# Ham reduction factors: how a vibrating cage shrinks trigonal and spin-orbit splittings

A Ti³⁺ ion has one 3d electron. The model ion of this text sits in an Al₂O₃ crystal, inside an octahedron of oxygen ions that carries a weak trigonal distortion. The cubic part of the crystal field leaves the electron in an orbital triplet, and the trigonal field and the spin-orbit coupling then split that triplet. The electron also pushes the oxygen cage out of shape, so each orbital carries its own displaced cage. An operator that moves the electron from one orbital to another must therefore also connect two different cage states, and their overlap is less than one. This overlap is the Ham reduction factor.

The derivation has four parts: the vibronic ground state, the first-order factors, the second-order correction to the splittings, and the corresponding relation for an orbital doublet.

## 1. Premises and conventions

1. The orbital triplet is $|1\rangle=|yz\rangle$, $|2\rangle=|zx\rangle$, $|3\rangle=|xy\rangle$, with $x,y,z$ along the cubic axes. Matrix elements to other electronic levels are left out.
2. The cage has one pair of harmonic coordinates $(Q_\theta,Q_\varepsilon)$ of symmetry E, with effective mass $M$ and angular frequency $\omega$. They transform like $2z^2-x^2-y^2$ and $\sqrt3(x^2-y^2)$.
3. The coupling between electron and cage is linear in these coordinates.
4. Trigonal field and spin-orbit coupling are perturbations, and the ion is in its lowest vibronic level before they act.

Angular momenta are in units of $\hbar$.

**Form of the coupling.** A half turn about a cubic axis leaves $Q_\theta$ and $Q_\varepsilon$ unchanged. It reverses the sign of two of the three orbitals. For any two different orbitals there is a half turn that reverses just one of them, so their off-diagonal coupling to the E mode must vanish. The coupling is thus diagonal. The transformation properties in premise 2 fix its entries up to one constant $V$, taken positive:

$$H_0=\sum_{k=\theta,\varepsilon}\left(\frac{P_k^2}{2M}+\frac{M\omega^2Q_k^2}{2}\right)+V\,(Q_\theta\mathcal E_\theta+Q_\varepsilon\mathcal E_\varepsilon),$$

$$\mathcal E_\theta=\mathrm{diag}\left(\tfrac12,\tfrac12,-1\right),\qquad \mathcal E_\varepsilon=\mathrm{diag}\left(-\tfrac{\sqrt3}{2},\tfrac{\sqrt3}{2},0\right).$$

Orbital $i$ thus feels a constant force along $-\mathbf e_i$, where

$$\mathbf e_1=\left(\tfrac12,-\tfrac{\sqrt3}{2}\right),\quad \mathbf e_2=\left(\tfrac12,\tfrac{\sqrt3}{2}\right),\quad \mathbf e_3=(-1,0).$$

These are unit vectors one third of a turn apart:

$$\mathbf e_i\cdot\mathbf e_i=1,\qquad \mathbf e_i\cdot\mathbf e_j=-\tfrac12\quad(i\ne j).$$

## 2. Three displaced oscillators

For a fixed orbital $i$ the potential energy is $M\omega^2Q^2/2+V\,\mathbf e_i\cdot\mathbf Q$. Its minimum lies at $\mathbf Q_i=-V\mathbf e_i/(M\omega^2)$, and its depth is the Jahn-Teller energy

$$E_{JT}=\frac{V^2}{2M\omega^2}.$$

Define the pure number $x=E_{JT}/(\hbar\omega)$ and write $Q_k=\sqrt{\hbar/(2M\omega)}\,(a_k+a_k^\dagger)$. Because $V\sqrt{\hbar/(2M\omega)}=\hbar\omega\sqrt x$, the Hamiltonian of orbital $i$ is

$$H_i=\hbar\omega\left[\sum_k a_k^\dagger a_k+1+\sqrt x\;\mathbf e_i\cdot(\mathbf a+\mathbf a^\dagger)\right].$$

Completing the square with $|\mathbf e_i|=1$ gives

$$H_i=\hbar\omega\sum_k(a_k^\dagger-\alpha_{ik})(a_k-\alpha_{ik})+\hbar\omega-E_{JT},\qquad \boldsymbol\alpha_i=-\sqrt x\,\mathbf e_i .$$

This is an oscillator with its usual spectrum, displaced by $\boldsymbol\alpha_i$ and lowered by $E_{JT}$. Let $|n_\theta n_\varepsilon\rangle_i$ be its number states, and $|0\rangle_i$ its ground state. The vibronic ground level of $H_0$ is the triplet

$$|\Psi_i\rangle=|i\rangle\,|0\rangle_i,\qquad E_0=\hbar\omega-E_{JT}.$$

It has the same threefold degeneracy as the electronic level, but each orbital now carries its own cage state.

**Overlaps.** The state $|0\rangle_i$ satisfies $a_k|0\rangle_i=\alpha_{ik}|0\rangle_i$. Seen from well $j$, whose lowering operators are $b_k=a_k-\alpha_{jk}$, it is an eigenstate of $b_k$ with eigenvalue $\beta_k=\alpha_{ik}-\alpha_{jk}$. Such a state has the number-state components

$${}_j\langle n_\theta n_\varepsilon|0\rangle_i=e^{-|\boldsymbol\beta|^2/2}\,\frac{\beta_\theta^{n_\theta}\beta_\varepsilon^{n_\varepsilon}}{\sqrt{n_\theta!\,n_\varepsilon!}} .$$

The recursion $b|\phi\rangle=\beta|\phi\rangle$ gives the powers and factorials, and normalisation gives the exponential. The phases are chosen so that all ground-state wavefunctions are positive Gaussians. For two different wells

$$|\boldsymbol\alpha_i-\boldsymbol\alpha_j|^2=x\,(1+1+1)=3x,$$

so the component with $n_\theta=n_\varepsilon=0$ is

$$\gamma\equiv{}_j\langle0|0\rangle_i=e^{-3x/2}=\exp\left(-\frac{3E_{JT}}{2\hbar\omega}\right)\qquad(i\ne j).$$

## 3. First order: which operators are reduced

Let $O$ be an operator that acts on the electron and not on the cage. Its matrix elements in the vibronic ground triplet are

$$\langle\Psi_i|O|\Psi_j\rangle=O_{ij}\;{}_i\langle0|0\rangle_j=\begin{cases}O_{ii}, & i=j,\\ \gamma\,O_{ij}, & i\neq j.\end{cases}$$

What remains is to sort the operators by symmetry. Hermitian matrices on three orbitals form a space of nine real dimensions:

| Matrices | Number | Symmetry | Factor |
|---|---|---|---|
| unit matrix | 1 | A₁ | 1 |
| $\mathcal E_\theta,\mathcal E_\varepsilon$ | 2 | E | 1 |
| imaginary, off-diagonal: $L_x,L_y,L_z$ | 3 | T₁ | $\gamma$ |
| real, off-diagonal | 3 | T₂ | $\gamma$ |

The last two rows are purely off-diagonal, so the whole operator is multiplied by $\gamma$. The E operators are purely diagonal and keep their full size.

The E operators have a further property. Within one orbital such an operator is a plain number, so it has no matrix element between different oscillator states of that well, and it does not connect different wells. It therefore produces no second-order term either. A tetragonal field $D\,\mathcal E_\theta$ acting alone splits the vibronic triplet by $3D/2$, just as it would split the bare one.

In a magnetic field the orbital Zeeman term $\mu_B\mathbf L\cdot\mathbf B$ is of type T₁ and becomes $\gamma\mu_B\mathbf L\cdot\mathbf B$ in first order. The spin Zeeman term acts on the orbitals as a unit matrix and is unchanged.

## 4. Trigonal field and spin-orbit coupling

**The trigonal operator.** A threefold rotation about $[111]$ permutes the three orbitals cyclically. A real symmetric matrix that is invariant under it has equal off-diagonal entries and equal diagonal entries. The diagonal part is a common shift and is dropped. With

$$T=\begin{pmatrix}0&1&1\\1&0&1\\1&1&0\end{pmatrix},$$

the perturbation is

$$O=\frac v3\,T+\zeta\,\mathbf L\cdot\mathbf s ,$$

where $\mathbf s$ is the electron spin, $\zeta>0$ the spin-orbit constant and $v>0$ the bare trigonal splitting. The matrix $T$ has the eigenvalue $2$ for $|a\rangle=(|1\rangle+|2\rangle+|3\rangle)/\sqrt3$ and $-1$ for the two states orthogonal to it. The orbital doublet lies lower in this sign convention.

**The orbital momentum.** From $L_z=-i(x\partial_y-y\partial_x)$ one finds $L_z|yz\rangle=-i|zx\rangle$ and $L_z|zx\rangle=i|yz\rangle$, while $L_z|xy\rangle$ has no part in the triplet. The other components follow by cyclic permutation. For a vector $(x,y,z)$ the angular momentum $\mathbf l$ with $l=1$ obeys $l_z|x\rangle=i|y\rangle$ and $l_z|y\rangle=-i|x\rangle$. Hence, within the triplet, $\mathbf L=-\mathbf l$.

**Bare levels.** Take the quantisation axis along $[111]$ and call the components $l_n$ and $s_n$. The state $|a\rangle$ corresponds to a vector along this axis, so it has $l_n=0$, and the other two orbitals have $l_n=\pm1$. The sum $m=l_n+s_n$ is conserved.

For $m=3/2$ there is one state, with energy

$$\varepsilon_1=-\frac v3-\frac\zeta2 .$$

For $m=1/2$ the basis $|l_n=1,\downarrow\rangle,\ |l_n=0,\uparrow\rangle$ gives the matrix

$$\begin{pmatrix}-\frac v3+\frac\zeta2&-\frac{\zeta}{\sqrt2}\\-\frac{\zeta}{\sqrt2}&\frac{2v}{3}\end{pmatrix},$$

with eigenvalues

$$\varepsilon_{2,3}=\frac v6+\frac\zeta4\mp\frac12\sqrt{v^2-v\zeta+\tfrac94\zeta^2}.$$

The states with $-m$ repeat these energies, so there are three doublets. The splittings from the doublet $\varepsilon_1$ are

$$\Delta_{2,3}=\varepsilon_{2,3}-\varepsilon_1=\frac12\left[v+\tfrac32\zeta\mp\sqrt{v^2-v\zeta+\tfrac94\zeta^2}\right].$$

Since $(v+\frac32\zeta)^2$ exceeds the radicand by $4v\zeta$, both are positive and $\varepsilon_1$ is the lowest doublet.

**Reduced levels.** Both parts of $O$ are off-diagonal in the orbitals, so in first order $O$ is replaced by $\gamma O$. Every splitting is multiplied by the same factor:

$$\Delta_{2,3}\;\to\;\gamma\,\Delta_{2,3}.$$

The first-order levels are those of a purely electronic model with $\gamma v$ and $\gamma\zeta$ in place of $v$ and $\zeta$. The ratio of the two splittings does not reveal the reduction.

## 5. Second order: the correction to the splittings

The perturbation also reaches excited oscillator states. State $|k\rangle|n_\theta n_\varepsilon\rangle_k$ lies $n\hbar\omega$ above the ground level, with $n=n_\theta+n_\varepsilon$. Degenerate perturbation theory gives

$$H^{(2)}_{ij}=-\sum_kO_{ik}O_{kj}\sum_{n\ge1}\frac{1}{n\hbar\omega}\sum_{n_\theta+n_\varepsilon=n}{}_i\langle0|n_\theta n_\varepsilon\rangle_k\;{}_k\langle n_\theta n_\varepsilon|0\rangle_j ,$$

where $O_{ik}$ still acts on the spin. Since $O_{kk}=0$, the intermediate orbital $k$ differs from both $i$ and $j$. With the overlaps of Section 2 and the binomial theorem, the inner sum is

$$e^{-3x}\,\frac{\left[(\boldsymbol\alpha_i-\boldsymbol\alpha_k)\cdot(\boldsymbol\alpha_j-\boldsymbol\alpha_k)\right]^n}{n!}.$$

The scalar product is $3x$ for $i=j$. For $i\ne j$ it is $x(-\frac12+\frac12+\frac12+1)=\frac32x$. Define

$$S(y)=\sum_{n=1}^\infty\frac{y^n}{n\,n!}=\mathrm{Ei}(y)-\gamma_E-\ln y,\qquad f_0=e^{-3x}S(3x),\qquad f=e^{-3x}S\left(\tfrac32x\right),$$

with the exponential integral $\mathrm{Ei}$ and Euler's constant $\gamma_E$. Then the orbital-diagonal part of $O^2$ enters with $-f_0/(\hbar\omega)$ and the off-diagonal part with $-f/(\hbar\omega)$.

The diagonal part is simple. For $i\neq k$ the entry is $O_{ik}=v/3\pm i\zeta s_q$, where $q$ is the third axis. Therefore

$$O_{ik}O_{ki}=\frac{v^2}{9}+\zeta^2s_q^2=\frac{v^2}{9}+\frac{\zeta^2}{4}.$$

Two intermediate orbitals contribute, so

$$(O^2)_{ii}=C=\frac{2v^2}{9}+\frac{\zeta^2}{2}$$

for each orbital and each spin state. Through second order the effective Hamiltonian is

$$H_{\rm eff}=E_0-\frac{(f_0-f)\,C}{\hbar\omega}+\gamma\,O-\frac{f}{\hbar\omega}\,O^2 .$$

It is a function of $O$ alone and has the same eigenstates as $O$. A splitting between bare levels $\varepsilon_r$ and $\varepsilon_s$ becomes

$$(\varepsilon_s-\varepsilon_r)\left[\gamma-\frac{f\,(\varepsilon_s+\varepsilon_r)}{\hbar\omega}\right].$$

The first-order result is recovered when the second term in the bracket is small compared with $\gamma$. Because $O$ has zero trace, $\varepsilon_1+\varepsilon_2+\varepsilon_3=0$, and the two splittings from the lowest doublet are

$$\Delta_2\left[\gamma+\frac{f\varepsilon_3}{\hbar\omega}\right],\qquad \Delta_3\left[\gamma+\frac{f\varepsilon_2}{\hbar\omega}\right].$$

## 6. The orbital doublet: $q=(1+p)/2$

An orbital doublet $|\theta\rangle,|\varepsilon\rangle$ of symmetry E can couple linearly to the same kind of mode. Its operators are

$$U_\theta=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\quad U_\varepsilon=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad U_2=\begin{pmatrix}0&-i\\i&0\end{pmatrix}.$$

The first two have symmetry E and the last has symmetry A₂. The ground-state reduction factors are called $q$ for E and $p$ for A₂. The coupling is $V(Q_\theta U_\theta+Q_\varepsilon U_\varepsilon)$, again with $V>0$. It is not diagonal, so the displaced oscillators of Section 2 do not solve this problem. A conserved quantity does the work instead.

Use $|\pm\rangle=(|\theta\rangle\pm i|\varepsilon\rangle)/\sqrt2$, which are eigenstates of $U_2$ with eigenvalue $\tau=\pm1$, and polar coordinates $Q_\theta=\rho\cos\varphi$, $Q_\varepsilon=\rho\sin\varphi$. The coupling becomes

$$-V\rho\left(e^{i\varphi}|+\rangle\langle-|+e^{-i\varphi}|-\rangle\langle+|\right).$$

Each term changes the vibrational angular momentum $l$ by $\pm1$ and $\tau$ by $\pm2$, so $j=l-\tau/2$ is conserved. In sector $j$ the state $|+\rangle$ has $l=j+\frac12$ and $|-\rangle$ has $l=j-\frac12$.

**Ground level.** The sectors differ through the centrifugal energies $\hbar^2l^2/(2M\rho^2)$. For $j\ge\frac12$ a step from $j$ to $j+1$ raises both of them, and by the variational principle it raises the lowest energy. Complex conjugation in the real basis maps $j$ to $-j$ at equal energy. The ground level therefore has $j=\pm\frac12$, and its lowest state in each sector is taken to be single. With real radial functions $u(\rho)$ and $w(\rho)$ the pair is

$$\psi_A=u\,|+\rangle+w\,e^{-i\varphi}|-\rangle,\qquad \psi_B=u\,|-\rangle+w\,e^{i\varphi}|+\rangle .$$

Let $N_u$ and $N_w$ be the integrals of $u^2$ and $w^2$ over the $(Q_\theta,Q_\varepsilon)$ plane. Normalisation requires $N_u+N_w=1$.

**The two factors.** The A₂ operator gives

$$p=\frac{\langle\psi_A|U_2|\psi_A\rangle}{\langle+|U_2|+\rangle}=N_u-N_w .$$

For the E operator, $U_\theta=-(|+\rangle\langle-|+|-\rangle\langle+|)$. Its first term contributes $-N_u$ to $\langle\psi_A|U_\theta|\psi_B\rangle$. Its second term contains $w^2e^{2i\varphi}$, which integrates to zero over $\varphi$. Since $\langle+|U_\theta|-\rangle=-1$,

$$q=\frac{\langle\psi_A|U_\theta|\psi_B\rangle}{\langle+|U_\theta|-\rangle}=N_u .$$

Inserting $N_w=1-N_u$ into $p$ gives $p=2q-1$, that is

$$q=\frac{1+p}{2}.$$

The derivation uses the conservation of $j$, which linear coupling to one harmonic E mode ensures. In the triplet the E operators keep their full size. In the doublet they are reduced whenever $w$ is nonzero.

## 7. Numerical illustration: a model Ti³⁺ ion in Al₂O₃

All four parameters are assumed values of the model: a mode quantum $\hbar\omega$ of 50 meV, a Jahn-Teller energy $E_{JT}$ of 25 meV, a bare trigonal splitting $v$ of 20 meV and a spin-orbit constant $\zeta$ of 12 meV.

**Factors.** The ratio $x$ is 0.500. The reduction factor is $\gamma=e^{-3x/2}=$ 0.472, and the second-order coefficient is $f=$ 0.205.

**Bare levels.** The formulas of Section 4 give $\varepsilon_1=$ −12.7 meV, $\varepsilon_2=$ −4.67 meV and $\varepsilon_3=$ 17.3 meV.

**Splittings.** The first two rows switch on one perturbation at a time. The last two rows contain both. All entries are in meV.

| Splitting | Bare | First order | Through second order |
|---|---|---|---|
| trigonal field alone, $v$ | 20 | 9.45 | 8.90 |
| spin-orbit alone, $\frac32\zeta$ | 18.0 | 8.50 | 8.06 |
| both, $\Delta_2$ | 8.00 | 3.78 | 4.35 |
| both, $\Delta_3$ | 30.0 | 14.2 | 13.6 |

The first-order column is the bare column times $\gamma$. With both perturbations present, the second-order term raises the smaller splitting and lowers the larger one, because $\varepsilon_3$ is positive and $\varepsilon_2$ negative. In this model the lowest excited doublet thus lies 4.35 meV above the ground doublet, where a purely electronic calculation with the same $v$ and $\zeta$ would place it at 8.00 meV.

The splittings from the lowest doublet are plotted against the Jahn-Teller energy $E_{JT}$, in first order and through second order, with $\hbar\omega$ = 50 meV, $v$ = 20 meV and $\zeta$ = 12 meV held fixed. Both splittings shrink as $E_{JT}$ grows. Over the whole range shown, the second-order term lifts the smaller splitting above its first-order curve and pushes the larger one below.

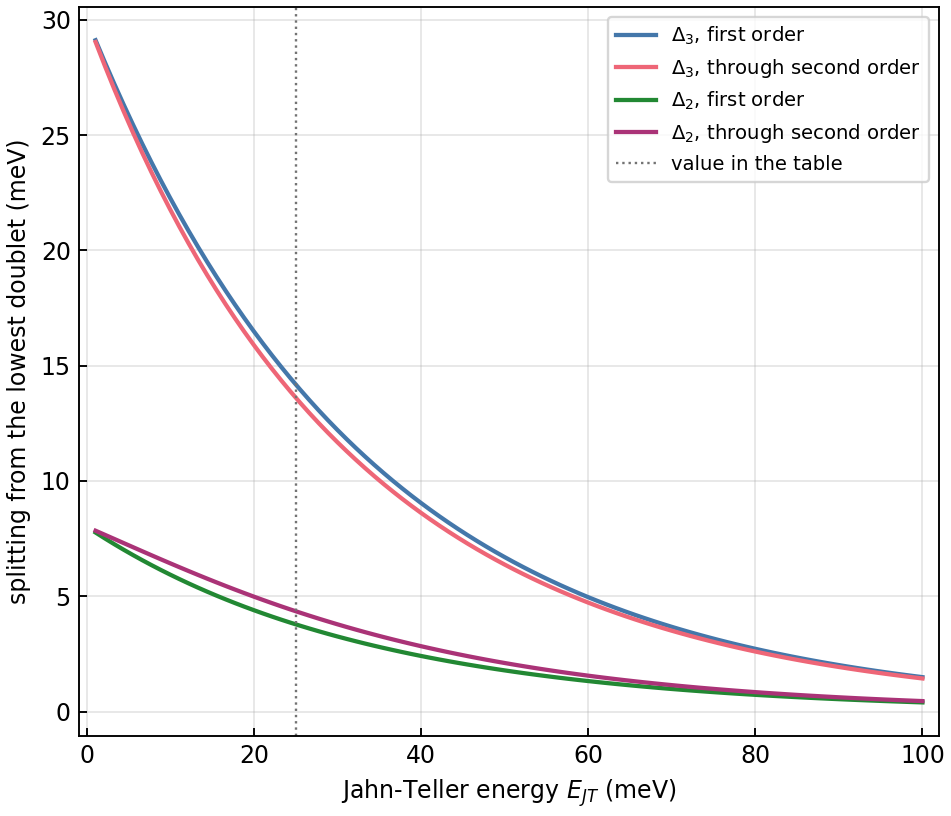

